**Lecturer:** A capacitance manometer held at $T_1=$ 318 K reads $p_1=$ 0.100 Pa, the pressure in its own cavity. It is attached to a chamber at $T_2=$ 295 K containing nitrogen of molecular mass $m=$ 28 amu. Model the connection as an aperture of assumed diameter $D=$ 2 mm in a thin wall, and the molecules as hard spheres of assumed diameter $d=$ 0.4 nm. Find the steady chamber pressure, the ratio of number densities, and the rate at which molecules cross each way.

**Student:** The vessels are connected. Why isn't the chamber pressure simply the reading?

**Lecturer:** Without leaks or outgassing, a steady state requires equal numbers crossing each way, so we must count them. Take an ideal gas, $p=nk_BT$, with number density $n$ and Boltzmann constant $k_B$. Assume free-molecular flow: the mean free path greatly exceeds $D$, and the opposing streams cross without colliding. Also take the aperture so small compared with either vessel that molecules approaching it have the Maxwell distribution at that vessel's wall temperature.

The velocity component $v$ toward the aperture then has the normalised distribution

$$f(v)=\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mv^2/2k_BT}.$$

In time $dt$, molecules with $v>0$ reach the area $A=\pi D^2/4$ from a volume $Av\,dt$. The one-way flux is therefore

$$\Gamma=n\int_0^\infty v f(v)\,dv=n\sqrt{\frac{k_BT}{2\pi m}}=\frac{p}{\sqrt{2\pi mk_BT}}.$$

**Student:** Hot molecules are faster, yet your flux falls with temperature?

**Lecturer:** At fixed pressure, yes. Speed grows as $\sqrt T$, but density falls as $1/T$. At equal pressures, gas would flow toward the warm gauge. The net flow stops when $\Gamma_1=\Gamma_2$, which gives Knudsen's thermal transpiration ratio:

$$\boxed{\frac{p_1}{p_2}=\sqrt{\frac{T_1}{T_2}},\qquad \frac{n_1}{n_2}=\sqrt{\frac{T_2}{T_1}}.}$$

The mass and the aperture area have cancelled. For our chamber,

$$p_2=0.100\ \mathrm{Pa}\times\sqrt{\frac{295\ \mathrm{K}}{318\ \mathrm{K}}}=0.0963\ \mathrm{Pa}.$$

**Student:** So the reading exceeds the chamber pressure by 3.8%, although the gauge holds the thinner gas, with $n_1/n_2=$ 0.963.

The gauge-to-chamber ratios $p_1/p_2$ and $n_1/n_2$ are plotted here against the gauge temperature $T_1$, with the chamber held at $T_2=$ 295 K. Both equal one only at $T_1=T_2$. The warmer the gauge, the higher its pressure and the thinner its gas relative to the chamber, while a gauge colder than the chamber reads low.

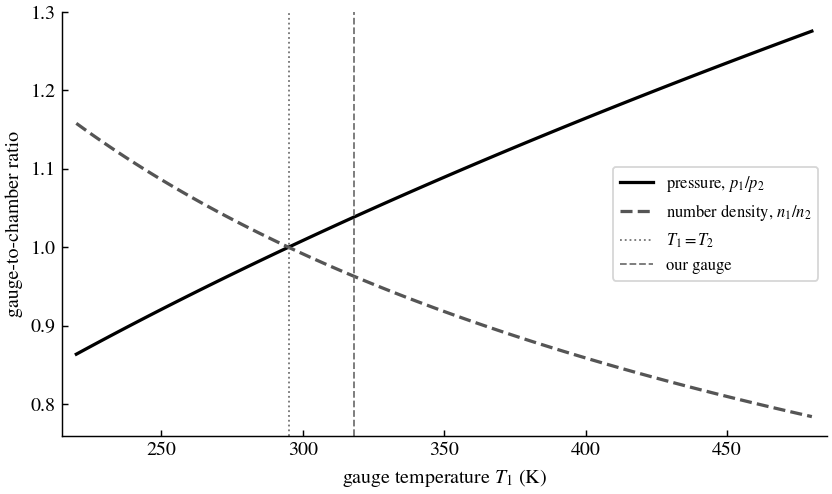

**Lecturer:** Right. For the crossing rate, insert $m=$ 4.65 × 10⁻²⁶ kg and $k_BT_1=$ 4.39 × 10⁻²¹ J to get $\Gamma=$ 2.79 × 10²¹ m⁻² s⁻¹. With $A=$ 3.14 mm², the model aperture passes $\Gamma A=$ 8.77 × 10¹⁵ molecules per second each way.

**Student:** You never checked that the flow is free-molecular.

**Lecturer:** Use Maxwell's mean free path for a dilute hard-sphere gas in equilibrium,

$$\lambda=\frac{k_BT}{\sqrt2\,\pi d^2p}.$$

It gives 62 mm in the gauge and 59 mm in the chamber. The model's Knudsen numbers $\lambda/D$ are 31 and 30, both well above one, consistent with our premise.

**Student:** I still object. How can unequal pressures across an open hole be an equilibrium?

**Lecturer:** It is a steady state, sustained by holding the two temperatures apart. Crossing molecules are weighted by $v$, so their normal motion carries the mean energy

$$\frac{\int_0^\infty \tfrac12mv^3f(v)\,dv}{\int_0^\infty vf(v)\,dv}=k_BT.$$

The two tangential components add $k_BT/2$ each, making $2k_BT$. Although the molecular flows balance, translational energy passes from the warm gauge to the cooler chamber at the rate

$$P=2k_B(T_1-T_2)\,\Gamma A,$$

which for this model is 5.57 × 10⁻⁶ W.